A surface wave between a cold, collisionless plasma ($\epsilon_p=1-n/n_c$, with $n_c$ the critical density) and a dielectric $\epsilon_d$ decays at rates $\kappa_p$ and $\kappa_d$ on the two sides. For TM fields, matching at a sharp boundary requires $\kappa_p/\kappa_d=-\epsilon_p/\epsilon_d$. If the plasma is a slab of thickness $2a$ with dielectric on both sides, the mode with even $H_y$ has an extra factor $\tanh(\kappa_p a)$ on the left. Each crossing of a curve with a dashed line is a bound wave.

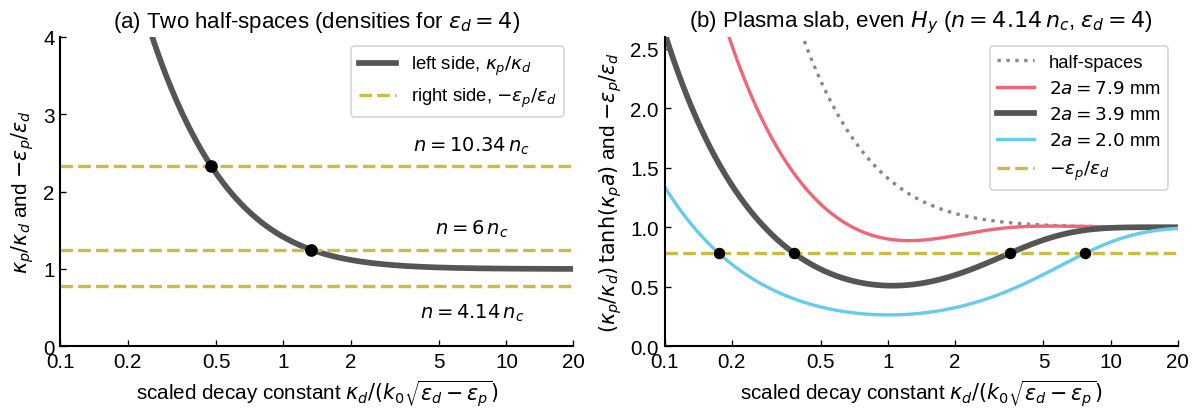

In (a), the lowest dashed line misses the curve. The same line returns in (b), where thinning the slab brings the curve down to meet it. Compare the lowest points of the blue and dark grey curves: both lie near 1 on the horizontal axis, and their heights are nearly in the ratio of the thicknesses.

To see why, write $S=\sqrt{\epsilon_d-\epsilon_p}$ and $u=\kappa_d/(k_0S)$, where $k_0=\omega/c$. Since $\kappa_p=k_0S\sqrt{1+u^2}$, a small $\kappa_p a$ turns the left side into

$$k_0aS\left(u+\frac1u\right),$$

whose minimum is $2k_0aS$, at $u=1$. Here $k_0=0.0507\ \mathrm{mm^{-1}}$ and $S=2.67$, so the rule predicts 1.07 for the red curve. The drawn minimum is clearly lower, because $\tanh$ has begun to saturate.

The rule also gives the lowest density at which a thin slab binds these waves. As $n$ falls, the dashed line sinks faster than the curve's minimum, and the two crossings merge when

$$-\frac{\epsilon_p}{\epsilon_d}=2k_0a\sqrt{\epsilon_d-\epsilon_p}.$$

For the 2.0 mm slab, $2k_0a=0.10$. With $p=-\epsilon_p$ this becomes $p^2=0.16(4+p)$, so $p=0.88$ and $n\approx1.9\,n_c$. Two half-spaces need $n>5\,n_c$.

**Try it.** Halve the thickness to 1.0 mm at the same frequency and $\epsilon_d$. Does the required excess $n/n_c-1$ halve exactly? (You should find $n\approx1.4\,n_c$, with an excess slightly less than half the previous one.)